\section*{Hole tunnelling through an oxide--nitride--oxide stack: comments on the WKB exponent and its inversion}

\paragraph{The line under comment.}
A carrier of fixed energy crosses layers $i=1,2,\dots$ with uniform fields $E_i$ and parabolic masses $m_i$. Its transmission is $e^{-S}$ with
\begin{equation}
S=\sum_i \frac{4\sqrt{2m_i}}{3\hbar qE_i}\left(u_{i,\mathrm{in}}^{3/2}-u_{i,\mathrm{out}}^{3/2}\right).
\label{eq:S}
\end{equation}
Here $u$ is the barrier above the carrier energy at the entry and exit faces of a layer, set to zero where negative, and $q>0$ is the elementary charge. The comments below fill in the steps behind this line and then run it backwards, from exponents to masses and a barrier.

\paragraph{At ``above the carrier energy'': which way is up for a hole?}
Let $\varepsilon$ be the electron energy of the valence state from which the hole starts, and $E_V(x)$ the valence edge in the stack. The hole is forbidden where $E_V(x)<\varepsilon$, so its barrier is
\begin{equation}
u(x)=\varepsilon-E_V(x).
\end{equation}
Take $x$ along the direction of injection and count $E_i$ positive when the field points along $+x$. The force on the hole is then $+qE_i$, its potential energy falls along $x$, and $du/dx=-qE_i$ inside a layer. The hole starts at the valence edge of the injecting semiconductor with no momentum parallel to the layers.

\paragraph{At the factor 4/3: where does it come from?}
In a parabolic layer the decay constant is $\kappa=\sqrt{2m_iu}/\hbar$. The amplitude falls as $\exp(-\int\kappa\,dx)$ and the probability as its square, so $S=2\int\kappa\,dx$ over the forbidden intervals. Write $[z]_+=\max(z,0)$. Since $\tfrac23[u]_+^{3/2}$ has the derivative $[u]_+^{1/2}$ with respect to $u$, and $dx=-du/(qE_i)$,
\begin{equation}
\int_{\text{layer }i}[u]_+^{1/2}\,dx=\frac{2}{3qE_i}\left([u_{i,\mathrm{in}}]_+^{3/2}-[u_{i,\mathrm{out}}]_+^{3/2}\right).
\end{equation}
Multiplication by $2\sqrt{2m_i}/\hbar$ gives the summand of \eqref{eq:S}.

\paragraph{At ``set to zero where negative'': why is this allowed?}
The antiderivative is continuous at $u=0$ and constant below it. A turning point inside a layer therefore needs no separate formula: the face beyond it contributes zero. In the allowed part the wave number is real and adds a phase, which leaves the modulus of the amplitude unchanged. The same antiderivative serves for $E_i<0$, where $u$ grows along $x$. For $E_i\to0$ with $u>0$ the summand tends to $2d_i\sqrt{2m_iu}/\hbar$, the value for a rectangular barrier of thickness $d_i$.

\paragraph{At ``each face'': one interface, two barriers.}
At an interface $u$ jumps by the band offset, so the exit value of one layer is not the entry value of the next. What carries over is the potential drop. With $\phi_i$ the hole barrier of material $i$ at zero field, measured from the starting energy,
\begin{equation}
u_{i,\mathrm{in}}=\phi_i-q\sum_{j<i}E_jd_j,\qquad u_{i,\mathrm{out}}=u_{i,\mathrm{in}}-qE_id_i .
\end{equation}
Without charge in the layers or at their interfaces, the product of permittivity and field is continuous. If both oxides have field $F$, the nitride has field $rF$, where $r$ is the oxide permittivity divided by that of the nitride.

\paragraph{The inverse problem.}
A model stack has, in the order of injection, oxide of $d_1=1.5$ nm, nitride of $d_2=2$ nm and oxide of $d_3=2.5$ nm. The permittivity ratio $r=0.5$ and the oxide hole barrier $\phi_O=4.5$ eV are assumed. A calculation of the exponent reports the following values, made for this exercise and rounded to two decimals.
\begin{center}
\begin{tabular}{ccc}
\hline
$j$ & oxide field $F_j$ (V/nm) & exponent $S_j$\\
\hline
1 & 0.8 & 45.08\\
2 & 1.0 & 33.52\\
3 & 1.3 & 23.40\\
\hline
\end{tabular}
\end{center}
Each $S_j$ carries a rounding error of at most $\delta=0.005$. Sought are the oxide mass $m_O=\mu_Om_e$, the nitride mass $m_N=\mu_Nm_e$ and the nitride hole barrier $\phi_N$, with $m_e$ the free-electron mass.

\paragraph{First gap: separate the materials.}
Both oxides share one mass, so their terms combine. Define $K=4\sqrt{2m_e}/(3\hbar)$ and
\begin{align}
G(F)=\frac{1}{qF}\Big\{&\phi_O^{3/2}-[\phi_O-qFd_1]_+^{3/2}
+[\phi_O-qF(d_1+rd_2)]_+^{3/2}\nonumber\\
&-[\phi_O-qF(d_1+rd_2+d_3)]_+^{3/2}\Big\}.
\label{eq:G}
\end{align}
With $G_j=G(F_j)$, the oxide part of $S_j$ is $K\sqrt{\mu_O}\,G_j$. The constant is $K=6.83$ eV$^{-1/2}$\,nm$^{-1}$, and
\begin{equation}
G_1=8.938,\qquad G_2=7.178,\qquad G_3=5.286
\end{equation}
in eV$^{1/2}$\,nm. The unknown barrier $\phi_N$ does not enter these numbers.

\paragraph{Second gap: decide which faces count.}
The inversion rests on the premise
\begin{equation}
qF_2d_1<\phi_N<\min\{qF_3d_1,\;qF_1(d_1+rd_2)\}.
\label{eq:window}
\end{equation}
Its limits are 1.50 eV and 1.95 eV. Under this premise the hole enters the nitride below the barrier at $F_1$ and $F_2$ and leaves the forbidden region before the second oxide. At $F_3$ the whole nitride is allowed. The inferred barrier has to be checked against \eqref{eq:window} afterwards.

\paragraph{Third gap: peel off the oxide.}
At $F_3$ the nitride term vanishes, so $S_3=K\sqrt{\mu_O}\,G_3$ and
\begin{equation}
\mu_O=\left(\frac{S_3}{KG_3}\right)^2=0.420.
\end{equation}
For $j=1,2$, let $g_j=G_j/G_3$. The oxide part of $S_j$ is $g_jS_3$, and the nitride part is
\begin{equation}
y_j=S_j-g_jS_3=K\sqrt{\mu_N}\,\frac{(\phi_N-v_j)^{3/2}}{qrF_j},\qquad v_j=qF_jd_1 .
\label{eq:y}
\end{equation}
The data give $y_1=5.51$ and $y_2=1.74$.

\paragraph{Fourth gap: barrier and mass come apart.}
A single $y_j$ fixes a product of a mass factor and a barrier factor. The quotient of two removes the mass:
\begin{equation}
\rho=\left(\frac{y_2F_2}{y_1F_1}\right)^{2/3}=\frac{\phi_N-v_2}{\phi_N-v_1}=0.538.
\end{equation}
With $\Delta=v_2-v_1$ the right-hand fraction equals $1-\Delta/(\phi_N-v_1)$. It increases strictly with $\phi_N$ for $\phi_N>v_2$, so the window \eqref{eq:window} holds at most one solution:
\begin{equation}
\phi_N=v_1+\frac{\Delta}{1-\rho}=1.850\ \text{eV}.
\label{eq:phi}
\end{equation}
This value lies inside the window. Equation \eqref{eq:y} at $F_1$ then yields
\begin{equation}
\mu_N=\left(\frac{qrF_1y_1}{K(\phi_N-v_1)^{3/2}}\right)^2=0.379.
\end{equation}
Integrating $2\kappa$ through the layers with these parameters returns the three tabulated exponents. Three data fix three unknowns, so this return tests the algebra and leaves no datum over to test the model.

$F$, the field in both oxides, is varied in the plot of $S$ and its oxide and nitride parts, with the layer thicknesses, $r=0.5$, $\phi_O=4.5$ eV and the inferred $\mu_O=0.420$, $\mu_N=0.379$ and $\phi_N=1.850$ eV held fixed. The nitride part falls to zero at $F=\phi_N/(qd_1)=1.23$ V/nm, and beyond this field the total coincides with the oxide part. The third datum lies there and fixes $\mu_O$ alone, while the other two lie where the nitride still contributes.

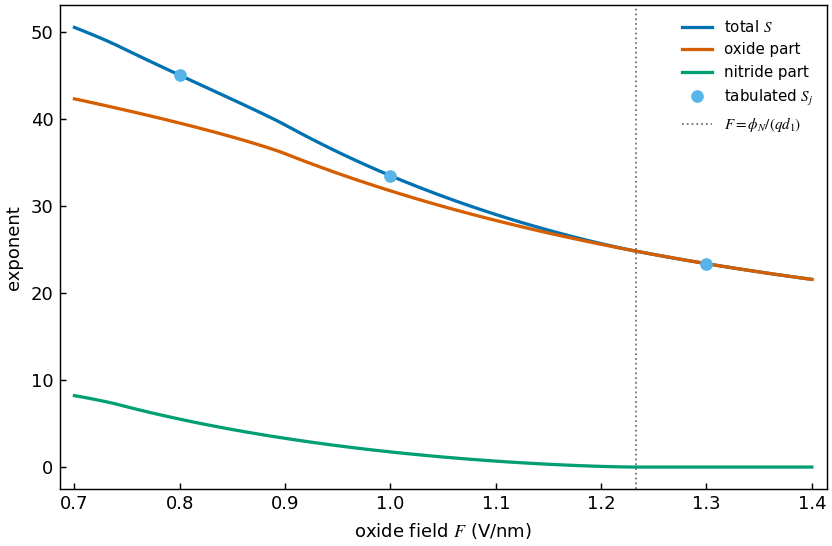

\paragraph{How rounding errors reach the barrier.}
Put $a=\phi_N-v_1$ and $b=\phi_N-v_2$, so that $\Delta=a-b$ and $\rho=b/a$. Differentiating \eqref{eq:phi} gives $d\phi_N=(ab/\Delta)\,d\ln\rho$, and $d\ln\rho=\tfrac23(dy_2/y_2-dy_1/y_1)$. The oxide subtraction adds $dy_j=dS_j-g_j\,dS_3$. Together,
\begin{equation}
d\phi_N=\frac{2ab}{3\Delta}\left[-\frac{dS_1}{y_1}+\frac{dS_2}{y_2}+\left(\frac{g_1}{y_1}-\frac{g_2}{y_2}\right)dS_3\right].
\label{eq:dphi}
\end{equation}
The denominators are the nitride parts $y_j$, not the full exponents $S_j$: subtraction adds the error $-g_j\,dS_3$ to that of $S_j$ and shrinks the quantity that bears them. The three coefficients are −0.0917, 0.290 and −0.239 eV per unit of exponent. Rounding errors are bounded, so the magnitudes add:
\begin{equation}
|d\phi_N|\le 3.1\ \text{meV}
\end{equation}
to first order. As a check on the linear step, the whole inversion repeated with $S_1-\delta$, $S_2+\delta$ and $S_3-\delta$ raises $\phi_N$ by 3.1 meV. The inferred barrier stays in the window \eqref{eq:window} when this bound is added or subtracted.

\paragraph{How they reach the masses.}
For the oxide, $d\ln\mu_O=2\,dS_3/S_3$, at most 0.043\%. For the nitride, $d\ln\mu_N=2\,dy_1/y_1-3\,d\phi_N/a$. Inserting $d\phi_N$ and using $\Delta+b=a$,
\begin{equation}
d\ln\mu_N=\frac{2}{\Delta}\left(a\,\frac{dy_1}{y_1}-b\,\frac{dy_2}{y_2}\right).
\label{eq:dmu}
\end{equation}
Before magnitudes are added, $dy_1$ and $dy_2$ must be written in terms of $dS_1,dS_2,dS_3$, because both contain $dS_3$. The bound is then 1.3\%. The factor $1/\Delta$ in \eqref{eq:dphi} and \eqref{eq:dmu} shows what the two fields must supply: as $F_2\to F_1$, $\Delta\to0$, and the coefficients of $dS_1$ and $dS_2$ diverge.

\paragraph{At ``transmission is $e^{-S}$'': what would a prefactor do?}
Suppose the reported numbers were $-\ln T$ with $T=Ce^{-S}$ and the same $C$ at all three fields. Every datum would then be shifted by $\eta=-\ln C$, and $dy_j=(1-g_j)\eta$. From \eqref{eq:dphi},
\begin{equation}
d\phi_N=\frac{2ab}{3\Delta}\left(\frac{1-g_2}{y_2}-\frac{1-g_1}{y_1}\right)\eta .
\end{equation}
The coefficient is −0.041 eV. Its magnitude is less than a tenth of the sum of magnitudes for independent errors, since the two terms in the bracket partly cancel. For an assumed $C=2$ the inferred barrier would shift by 28 meV to first order.

\paragraph{At the assumed oxide barrier: an error that rounding does not show.}
An error $d\phi_O$ changes $g_j$ and hence the subtracted part. With $G_j'=\partial G_j/\partial\phi_O$ at fixed field,
\begin{equation}
dy_j=-S_3g_j\left(\frac{G_j'}{G_j}-\frac{G_3'}{G_3}\right)d\phi_O ,
\end{equation}
where $G_j'$ follows from \eqref{eq:G} by replacing each power $3/2$ with $1/2$ and multiplying by $3/2$. Inserted into $d\phi_N=(2ab/3\Delta)(dy_2/y_2-dy_1/y_1)$, this gives $d\phi_N/d\phi_O=-0.573$. An assumed error of 0.1 eV in $\phi_O$ shifts $\phi_N$ by −57 meV, more than ten times the rounding bound in magnitude. The inferred $\phi_N$ is thus a value conditional on $\phi_O$, and further decimals in $S_j$ do not remove that condition.